# Channel charge lost to an acceptor-doped buffer

## Statement

An unbiased gate of Schottky height $q\phi_b$ covers an uncharged barrier (thickness $d$, permittivity $\varepsilon_b$, conduction-band offset $\Delta E_c$) on a semi-infinite buffer (permittivity $\varepsilon$, gap $E_g$). Their interface carries net polarisation charge $\sigma>0$; $q$ is the elementary charge. The premises are:

- Equilibrium holds at zero temperature.
- The channel is a zero-thickness sheet of electrons of mass $m$, whose subband starts at the buffer's interfacial conduction-band edge, $E_F=qV$ below the Fermi level. Thus $Q=qn_s=C_QV$, with $C_Q=q^2m/\pi\hbar^2$.
- The bulk Fermi level is pinned $E_A$ above the valence band; $q\psi_0=E_g-E_A$.
- Acceptors, of density $N_A$ net of compensating donors, are ionised to depth $W$; beyond it the buffer is neutral (depletion approximation).

Then

$$qn_s=\sigma-\frac{\varepsilon_b}{d}\left(\phi_b-\frac{\Delta E_c}{q}+\frac{E_F}{q}\right)-\sqrt{2\varepsilon qN_A\psi},\qquad \psi=\psi_0+V. \tag{1}$$

Write $C_b=\varepsilon_b/d$, $V_b=\phi_b-\Delta E_c/q>0$ and $S=2\varepsilon qN_A$. A channel exists when $Q_x=\sigma-C_bV_b-\sqrt{S\psi_0}>0$.

## Scaling

Six parameters ($\sigma,C_b,C_Q,V_b,\psi_0,S$) with two independent dimensions, sheet charge and voltage, form four groups:

$$\delta=\frac{C_bV_b}{\sigma},\quad\lambda=\frac{\sqrt{S\psi_0}}{\sigma},\quad\kappa=\frac{\sigma}{C_QV_b},\quad\gamma=\frac{\sigma}{C_Q\psi_0}.$$

With $y=Q/\sigma$, (1) becomes $y=1-\delta(1+\kappa y)-\lambda\sqrt{1+\gamma y}$.

## Limits

Define $C_D=\varepsilon/W$, $C=C_Q+C_b+C_D$, $\eta=C_Q/(C_Q+C_b)$ and $Q_0=\eta(\sigma-C_bV_b)$. Bars denote values in the row's limit; $C_{D0}$ and $C_0$ are taken at $V=0$. Throughout, $Q_x>0$.

| Row | Limit | $Q$ |
|---|---|---|
| 1 | $N_A\to0$ | $Q_0-\eta\sqrt{S(\psi_0+Q_0/C_Q)}+\eta^2S/2C_Q+O(S^{3/2})$ |
| 2 | $\sigma\to\infty$ | $\eta\sigma-\eta\sqrt{\eta S\sigma/C_Q}+O(1)$ |
| 3 | $d\to\infty$ | $\bar Q-C_QC_b(V_b+\bar V)/\bar C+O(d^{-2})$ |
| 4 | $\psi_0\to0$ | $\bar Q-C_Q\bar C_D\psi_0/\bar C+O(\psi_0^2)$ |
| 5 | $C_Q\to0$ | $C_Q\bar V(1-C_Q/\bar C)+O(C_Q^3)$ |
| 6 | $C_Q\to\infty$ | $Q_x[1-(C_b+C_{D0})/C_Q]+O(C_Q^{-2})$ |
| 7 | $Q_x\to0$ | $(C_QQ_x/C_0)[1+C_{D0}Q_x/(4\psi_0C_0^2)]+O(Q_x^3)$ |

Raising $N_A$ or $\psi_0$, or lowering $d$ or $\sigma$, leads to row 7.

## Crossovers

The channel empties at $\delta+\lambda=1$, that is, at

$$N_c=\frac{(\sigma-C_bV_b)^2}{2\varepsilon q\psi_0}\quad(\delta<1)\qquad\text{or}\qquad d_c=\frac{\varepsilon_bV_b}{\sigma-\sqrt{S\psi_0}}\quad(\lambda<1).$$

For $\delta<1/2$, the buffer takes more charge than the gate above

$$N_\times=\frac{C_b^2(V_b+V_\times)^2}{2\varepsilon q(\psi_0+V_\times)},\qquad V_\times=\frac{\sigma-2C_bV_b}{C_Q+2C_b}.$$

Rows 5 and 6 cross over at $C_Q=C_b+C_D$, where $dQ/d\sigma=C_Q/C=1/2$. Pinning and channel filling contribute equally to $\psi$ at $V=\psi_0$.

## Proof

Measured from the Fermi level, the conduction-band edge falls across the barrier from $q\phi_b$ to $\Delta E_c-qV$, so the gate carries charge $-C_b(V_b+V)$. In the buffer it rises from $-qV$ to $q\psi_0$. Integrating Poisson's equation gives $\psi=qN_AW^2/2\varepsilon$, so the buffer carries $-qN_AW=-\sqrt{S\psi}$. Neutrality gives (1):

$$G(V)\equiv(C_Q+C_b)V+C_bV_b+\sqrt{S(\psi_0+V)}=\sigma.$$

Since $G'=C>0$ and $G(0)=\sigma-Q_x$, one positive root exists when $Q_x>0$, and $dQ/d\sigma=C_Q/C$. With $C_s=C_Q+C_b$, the quadratic in $\sqrt\psi$ yields

$$\sqrt\psi=\frac{\sqrt{S+4C_s(\sigma-C_bV_b+C_s\psi_0)}-\sqrt S}{2C_s}. \tag{2}$$

Iterating $Q=Q_0-\eta\sqrt{S(\psi_0+Q/C_Q)}$ from $Q_0$ gives rows 1 and 2.

A small term $g$ added to $G$ shifts $V$ by $-g/\bar C$. Taking $g=C_b(V_b+\bar V)$, $\bar C_D\psi_0$ and $C_Q\bar V$ gives rows 3–5.

Inverting $Q_x=C_0V-C_{D0}V^2/4\psi_0+O(V^3)$ gives row 7 and, for large $C_Q$, row 6.

Equal gate and buffer charges require $\sigma=C_QV+2C_b(V_b+V)$, which fixes $V_\times$ and $N_\times$.

## Numbers

A model of carbon-doped GaN has $N_A$ = 10¹⁸ cm⁻³ and $E_A$ = 0.9 eV. Its assumed parameters are $E_g$ = 3.4 eV, $\varepsilon/\varepsilon_0$ = 10, $\varepsilon_b/\varepsilon_0$ = 9, $d$ = 20 nm, $\sigma/q$ = 1.5 × 10¹³ cm⁻², $\phi_b$ = 1.3 V, $\Delta E_c$ = 0.3 eV and $m/m_e$ = 0.2. With (2), the model gives:

| Quantity | Value |
|---|---|
| $\delta$, $\lambda$, $\kappa$, $\gamma$ | 0.166, 0.350, 0.180, 0.0718 |
| $\psi$ | 2.58 V |
| $W$ | 53.4 nm |
| $Q_0/q$ (no acceptors) | 1.22 × 10¹³ cm⁻² |
| $n_s$ | 6.96 × 10¹² cm⁻² |
| $N_\times$ | 2.65 × 10¹⁷ cm⁻³ |
| $N_c$ | 5.67 × 10¹⁸ cm⁻³ |
| $d_c$ | 5.10 nm |
| $C_Q/(C_b+C_D)$ | 23.7 |

The acceptors remove 43% of the channel charge. The model lies between $N_\times$ and $N_c$, on the large-$C_Q$ side, with $V<\psi_0$.

The buffer gains its charge almost entirely at the channel's expense, while the gate charge barely changes, as the plot of the three sheet densities from (2) against $N_A$ shows. The other parameters keep their model values, including $d$ = 20 nm, and the three densities add up to $\sigma/q$ = 1.5 × 10¹³ cm⁻². The buffer overtakes the gate at $N_\times$ = 2.65 × 10¹⁷ cm⁻³, where $n_s$ is already visibly below $Q_0/q$, and the channel empties at $N_c$ = 5.67 × 10¹⁸ cm⁻³.

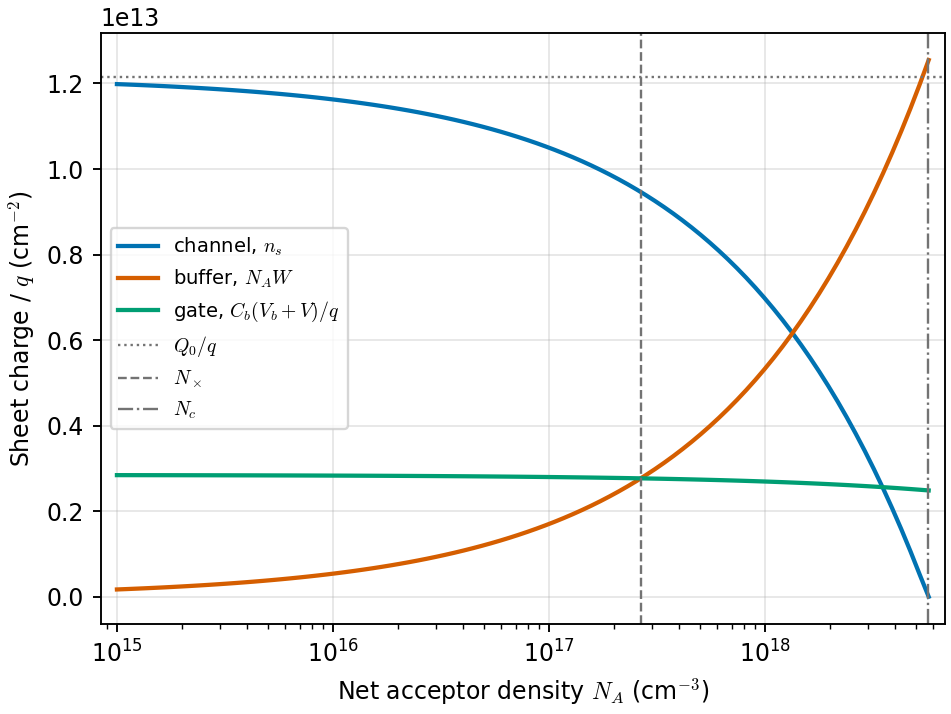

